GUIDING-CENTRE METRIC OF AN ANISOTROPIC BAND WITH A GAUSSIAN INTERACTION

Problem

Spin-polarised electrons of charge −e (e > 0) move in the infinite xy plane in a uniform magnetic field B > 0 along z. Their band is parabolic, with masses m_x and m_y along the axes. Each pair interacts through

V(r) = U exp[−r²/(2s²)],  U > 0, s > 0.

The interaction is projected onto the lowest Landau level. Find, by two methods, the metric in which the projected interaction is isotropic. Compare it with the metrics of the band and of the interaction, evaluate it for a model channel at 30 T, and state what each method assumes.

Conventions and answer

Put a = √(m_y/m_x), m = √(m_x m_y), ℓ² = ħ/(eB) and ω = eB/m. The kinetic momentum Π = p + eA obeys [Π_x, Π_y] = −iħ²/ℓ², and the kinetic energy of one electron is

T = Π_x²/(2m_x) + Π_y²/(2m_y) = (aΠ_x² + Π_y²/a)/(2m).  (1)

A unimodular metric diag(γ, 1/γ), with γ > 0, measures wave vectors and momenta through γq_x² + q_y²/γ. Its inverse measures positions through x²/γ + γy². By (1) the band metric has γ = a. The interaction depends on x² + y², so its metric has γ = 1.

Split the position as r = R + η, where R is the guiding centre and η the cyclotron coordinate:

η_x = ℓ²Π_y/ħ,  η_y = −ℓ²Π_x/ħ,  R = r − η.  (2)

The canonical commutators give

[η_x, η_y] = −iℓ²,  [R_x, R_y] = iℓ²,  (3)

and each component of R commutes with each component of η. Rotations of the guiding centres in the metric γ are generated by

J_γ = Σ_i (R_ix²/γ + γR_iy²)/(2ℓ²),  (4)

where i labels the electrons. The guiding-centre metric, or intrinsic metric, is defined as the value of γ for which J_γ commutes with the projected interaction for every number of electrons. In this definition both operators act on all states, whatever their symmetry under exchange.

For one pair put ρ = R₁ − R₂ and R_c = (R₁ + R₂)/2. Then [ρ_x, ρ_y] = 2iℓ², and R_c commutes with ρ. The pair's share of (4) is (R_cx²/γ + γR_cy²)/ℓ² + K_γ, with

K_γ = (ρ_x²/γ + γρ_y²)/(4ℓ²).  (5)

For a pair term that acts on ρ alone, commuting with J_γ is therefore equivalent to commuting with K_γ.

With the abbreviations

u = s² + aℓ²,  w = s² + ℓ²/a,  D = √(uw),  (6)

the answer to be derived is the metric diag(g, 1/g), where

g = √(u/w) = √[(aℓ² + s²)/(ℓ²/a + s²)].  (7)

Route 1. Operator algebra and symmetry in momentum space

Step 1. Landau levels. Define b = (η_x/√a − i√a η_y)/(√2 ℓ). By (3), [b, b†] = 1, and (1) becomes

T = ħω(η_x²/a + aη_y²)/(2ℓ²) = ħω(b†b + 1/2).  (8)

The lowest level is the vacuum of b. Since R commutes with b, projection amounts to taking the vacuum expectation value of every function of η and leaving R untouched.

Step 2. Form factor. Inverting the definition of b gives η_x = ℓ√(a/2) (b + b†) and η_y = iℓ(b − b†)/√(2a). Hence

q·η = κb + κ*b†,  κ = (ℓ/√2)(√a q_x + iq_y/√a).

The Baker–Campbell–Hausdorff formula gives exp[i(κb + κ*b†)] = exp(−|κ|²/2) exp(iκ*b†) exp(iκb). Expand the last two exponentials and use ⟨n|(b†)ᵏbᵏ|n⟩ = n!/(n − k)! in the number state |n⟩. The resulting finite sum is the Laguerre polynomial L_n:

⟨n| exp[i(κb + κ*b†)] |n⟩ = exp(−|κ|²/2) L_n(|κ|²).  (9)

For n = 0 this is the form factor of the lowest level,

F(q) = ⟨0| exp(iq·η) |0⟩ = exp[−ℓ²(aq_x² + q_y²/a)/4].  (10)

Step 3. Projected interaction. The Fourier transform of the potential is a product of two Gaussian integrals:

Ṽ(q) = ∫ d²r V(r) exp(−iq·r) = 2πs²U exp(−s²q²/2).  (11)

In the Fourier representation of V(r₁ − r₂), write

exp[iq·(r₁ − r₂)] = exp(iq·ρ) exp(iq·η₁) exp(−iq·η₂).

Projection replaces the last two factors by F(q)F(−q) = |F(q)|². The projected pair term is thus

h = ∫ d²q/(2π)² W(q) exp(iq·ρ),  W(q) = Ṽ(q)|F(q)|²,  (12)

and it acts on ρ alone. The exponents of (11) and of the square of (10) add:

W(q) = 2πs²U exp[−(uq_x² + wq_y²)/2].  (13)

Step 4. Symmetry condition. From (3) and (4), each guiding centre obeys [J_γ, R_x] = −iγR_y and [J_γ, R_y] = iR_x/γ. Integrating these relations over an angle θ gives

exp(iθJ_γ) R_x exp(−iθJ_γ) = R_x cos θ + γR_y sin θ,
exp(iθJ_γ) R_y exp(−iθJ_γ) = R_y cos θ − (R_x/γ) sin θ.  (14)

The rotation therefore turns q·ρ into q′·ρ, with

q′_x = q_x cos θ − (q_y/γ) sin θ,  q′_y = γq_x sin θ + q_y cos θ.  (15)

This map has determinant 1 and carries q around the ellipse on which γq_x² + q_y²/γ is constant. The expansion of an operator in the Weyl operators exp(iq·ρ) is unique, so invariance of h on all relative states, even and odd, is equivalent to W(q′) = W(q) for all q and θ. At θ = 0,

d(uq′_x² + wq′_y²)/dθ = 2q_x q_y (wγ − u/γ).  (16)

Invariance requires this to vanish for all q, so γ² = u/w. That value is also sufficient: with g = √(u/w) one has u = Dg and w = D/g, and (13) reads

W(q) = 2πs²U exp(−DQ²/2),  Q² = gq_x² + q_y²/g.  (17)

For γ = g the map (15) preserves Q², and with it W. This proves (7).

Step 5. Pair energies. The operator c = (ρ_x/√g + i√g ρ_y)/(2ℓ) obeys [c, c†] = 1, and K_g = c†c + 1/2. On the relative motion K_g has non-degenerate eigenstates |n⟩. Since h commutes with K_g, it is diagonal in these states, and its eigenvalues V_n are the pseudopotentials.

Now q·ρ = μc + μ*c† with μ = ℓ(√g q_x − iq_y/√g), so (9) applies with |μ|² = ℓ²Q² in place of |κ|². The change of variables to (√g q_x, q_y/√g) has Jacobian 1. In polar coordinates, with t = ℓ²Q², (12) gives

V_n = [Us²/(2ℓ²)] ∫₀^∞ exp(−νt) L_n(t) dt,  ν = (D + ℓ²)/(2ℓ²).

The Laplace transform of L_n is (ν − 1)ⁿ/νⁿ⁺¹. Therefore

V_n = [Us²/(D + ℓ²)] [(D − ℓ²)/(D + ℓ²)]ⁿ,  n = 0, 1, 2, …  (18)

Route 2. Diagonalisation of the two-electron problem in real space

Step 1. Separation. Take the Landau gauge A = (0, Bx, 0). Let (x, y) = r₁ − r₂ be the relative position and p = (p₁ − p₂)/2 its momentum. Let (x_c, y_c) = (r₁ + r₂)/2 be the centre of mass and P = p₁ + p₂ its momentum. Substitution in (1) gives T₁ + T₂ = T_c + T_r, with

T_c = P_x²/(4m_x) + (P_y + 2ħx_c/ℓ²)²/(4m_y),
T_r = p_x²/m_x + [p_y + ħx/(2ℓ²)]²/m_y.  (19)

At fixed P_y and p_y, each part is a harmonic oscillator of frequency ω. Two electrons in the lowest level have the minimum total kinetic energy ħω, so both oscillators are in their ground states. The potential contains no centre-of-mass variable, and the problem reduces to the relative motion.

Step 2. Basis. Write the eigenvalue of p_y as −ħX/(2ℓ²). Then T_r is an oscillator of mass m_x/2 centred at x = X, with squared oscillator length 2ħ/(m_x ω) = 2aℓ². Its ground states are

φ_X(x, y) = (4πℓ²)^(−1/2) (2πaℓ²)^(−1/4) exp[−iXy/(2ℓ²) − (x − X)²/(4aℓ²)],  (20)

normalised to ⟨φ_X|φ_X′⟩ = δ(X − X′). A relative state in the lowest level is a superposition ∫ f(X) φ_X dX.

In this gauge (2) gives ρ_x = −2ℓ²p_y/ħ and ρ_y = y + 2ℓ²p_x/ħ. Applied to (20), these yield ρ_x φ_X = Xφ_X and ρ_y φ_X = 2iℓ² ∂φ_X/∂X. After an integration by parts, ρ_x acts on the amplitude f as multiplication by X, and ρ_y acts as −2iℓ² d/dX. An operator on f thus acts on ρ alone, and (5) becomes

K_γ = X²/(4γℓ²) − γℓ² d²/dX².  (21)

Step 3. Kernel. The projected interaction acts on f through the kernel M(X, X′) = ⟨φ_X|V|φ_X′⟩. Put S = X + X′ and Δ = X − X′. The potential factorises into a function of x and a function of y. The y integral is

(4πℓ²)⁻¹ ∫ dy exp[iΔy/(2ℓ²) − y²/(2s²)] = [s/(2ℓ²√(2π))] exp[−s²Δ²/(8ℓ⁴)].

For the x integral use (x − X)² + (x − X′)² = 2(x − S/2)² + Δ²/2. The term in Δ² gives a factor exp[−Δ²/(8aℓ²)], and the rest is a convolution of two Gaussians:

(2πaℓ²)^(−1/2) ∫ dx exp[−(x − S/2)²/(2aℓ²) − x²/(2s²)] = (s/√u) exp[−S²/(8u)].

The two coefficients of −Δ² add to (s² + ℓ²/a)/(8ℓ⁴) = w/(8ℓ⁴). Hence

M(X, X′) = M₀ exp[−S²/(8u) − wΔ²/(8ℓ⁴)],  M₀ = Us²/(2ℓ²√(2πu)).  (22)

Step 4. Diagonalisation. Let χ_n(ξ) be the normalised Hermite functions, which are complete and satisfy (ξ² − d²/dξ²)χ_n = (2n + 1)χ_n. For |τ| < 1, Mehler's formula states

Σ_n τⁿ χ_n(ξ)χ_n(ξ′) = [π(1 − τ²)]^(−1/2) exp[−β(ξ + ξ′)²/4 − (ξ − ξ′)²/(4β)],  (23)

where β = (1 − τ)/(1 + τ). Put X = σξ and X′ = σξ′, with a length σ still to be found. The exponents of (22) and (23) agree when

σ²/(8u) = β/4  and  wσ²/(8ℓ⁴) = 1/(4β).

The product of these conditions fixes σ, and their quotient fixes β:

σ² = 2ℓ²√(u/w),  β = ℓ²/D,  τ = (D − ℓ²)/(D + ℓ²).  (24)

By (6), D² = ℓ⁴ + s²ℓ²(a + 1/a) + s⁴ > ℓ⁴. Thus 0 < τ < 1, and Mehler's formula applies. With the normalised amplitudes f_n(X) = σ^(−1/2) χ_n(X/σ), the kernel is

M(X, X′) = Σ_n V_n f_n(X) f_n(X′),  V_n = σM₀√[π(1 − τ²)] τⁿ.  (25)

Since 1 − τ² = 4Dℓ²/(D + ℓ²)² and σ/√u = ℓ√(2/D), the prefactor of τⁿ equals Us²/(D + ℓ²). The eigenvalues coincide with (18).

Step 5. The metric of the eigenstates. In the variable ξ = X/√(2γℓ²), the operator (21) is (ξ² − d²/dξ²)/2. Its eigenfunctions are therefore Hermite functions of squared width 2γℓ². By (24) they coincide with the f_n when γ = √(u/w) = g. The operators M and K_g then share a complete set of eigenfunctions and commute.

To prove uniqueness, note that the V_n are all different, because U > 0 and 0 < τ < 1. Any K_γ that commutes with M must then have f₀ ∝ exp[−X²/(4gℓ²)] as an eigenfunction. Direct differentiation gives

K_γ f₀ = [γ/(2g) + (1/γ − γ/g²) X²/(4ℓ²)] f₀.  (26)

The term in X² must vanish, which forces γ = g. This proves (7) a second time.

Exchange of the electrons reverses (x, y) and turns φ_X into φ_−X. As f_n has parity (−1)ⁿ, spin-polarised electrons occupy the pair states with odd n.

Consequences

Position of the metric. Equation (7) can be rearranged as

g² = (1 − λ) + λa²,  λ = 1/(1 + as²/ℓ²).  (27)

Since 0 < λ < 1, g² is a weighted mean of 1 and a². For a ≠ 1 the intrinsic metric lies strictly between the interaction metric 1 and the band metric a; for a = 1 all three coincide. It tends to a as s/ℓ → 0 and to 1 as s/ℓ → ∞. At fixed s and a, raising B shortens ℓ, lowers λ and moves g towards 1.

The weighted mean (27) is plotted as g against the range s at B = 30 T, 10 T and 3 T, for the assumed masses m_x = 0.15 mₑ and m_y = 1.0 mₑ of the model channel below, which give a = 2.58. Each curve falls from the band metric a at short range to the interaction metric 1 at long range. Since s and B enter only through s/ℓ, a stronger field shifts the crossover to smaller s without changing its shape on the logarithmic axis.

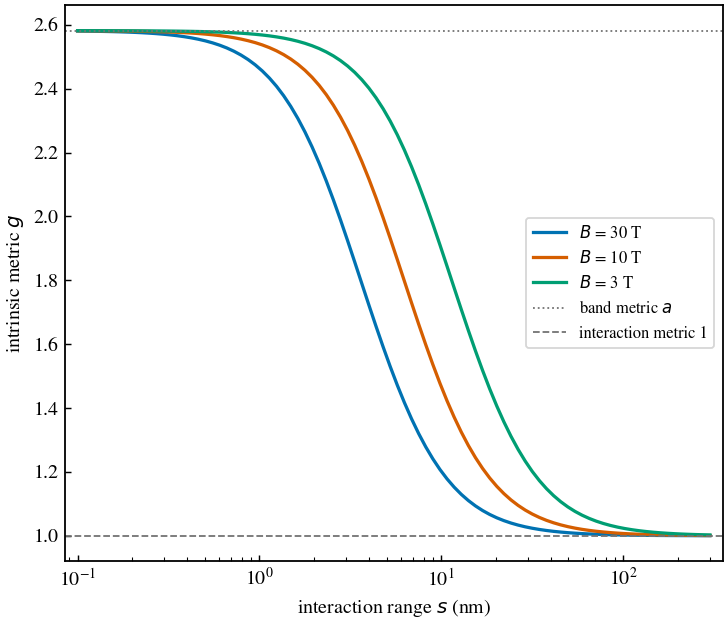

Shape of a pair. In an oscillator eigenstate the two terms of K_g have equal expectation values. Hence ⟨ρ_x²⟩ = (2n + 1)gℓ² and ⟨ρ_y²⟩ = (2n + 1)ℓ²/g. The root-mean-square separations of the guiding centres along x and y have the ratio g for every n. The same argument applied to (8) gives the ratio a for the cyclotron coordinate.

Equivalent isotropic problem. The rescaling R_x = √g R′_x, R_y = R′_y/√g preserves (3). It turns (12) and (17) into the projected interaction of an isotropic band with a Gaussian potential of range s_eff and strength U_eff, where

s_eff² = D − ℓ²,  U_eff = Us²/s_eff².  (28)

The two projected Hamiltonians have the same spectrum for any number of electrons.

Numbers for a model channel

Take a model two-dimensional semiconductor channel at B = 30 T. Assume m_x = 0.15 mₑ and m_y = 1.0 mₑ, with mₑ the free-electron mass, and assume s = 5 nm and U = 2 meV. All the following values are results of this model.

The band and the field give a = 2.58, ℓ = 4.68 nm and ħω = 8.97 meV. From (6), u = 81.6 nm², w = 33.5 nm² and D = 52.3 nm². The intrinsic metric is

g = 1.56,

which lies between 1 and a. Successive pseudopotentials have the ratio τ = 0.409, and the first two odd ones are V₁ = 0.275 meV and V₃ = 0.0461 meV. The equivalent isotropic problem has s_eff = 5.51 nm and U_eff = 1.65 meV.

With four further assumed ranges, at the same field and masses, g falls as s grows:

s = 1 nm:  λ = 0.895,  g = 2.46
s = 2 nm:  λ = 0.680,  g = 2.20
s = 5 nm:  λ = 0.254,  g = 1.56
s = 10 nm:  λ = 0.0783,  g = 1.20
s = 20 nm:  λ = 0.0208,  g = 1.06

What each route assumes

Both routes take a single parabolic band in a layer of zero thickness, an infinite plane without a one-body potential, a uniform perpendicular field, and a sum of isotropic Gaussian pair potentials. Both take projection as a premise: matrix elements of V that lead out of the lowest Landau level are dropped. Both use the definition of the metric through (4). Neither assumes a filling factor or a trial many-electron state, so (7) is a property of the projected Hamiltonian. The strength U cancels from it.

Route 1 needs no gauge and no wave function. It rests on the commutators (3), the Fourier representation of V and the uniqueness of the Weyl expansion. These make W(q′) = W(q) the criterion for invariance of h on all relative states, even and odd. The Gaussian potential and the lowest level enter in (13), where they make the exponent of W a single quadratic form.

The same criterion shows that the result needs the premise of the lowest level. In the first excited level, (9) multiplies W by (1 − |κ|²)², which vanishes on the ellipse aq_x² + q_y²/a = 2/ℓ². A symmetry (15) must map this ellipse to itself, which requires γ = a. The remaining Gaussian factor requires γ = g. For a ≠ 1, (27) shows that these demands conflict, so no J_γ commutes on all relative states with the interaction projected onto that level.

Route 2 needs neither the form factor nor the Weyl expansion. It rests on the Landau gauge, on the separation (19) for two electrons with the same parabolic band, and on the factorisation of V into Gaussians in x and y. It uses Mehler's formula, whose condition |τ| < 1 follows from (6) and (24), and it obtains uniqueness from the non-degeneracy of the V_n. It solves the problem of two electrons; the result extends to any number through (5), because the interaction is a sum of pair terms that each commute with J_g.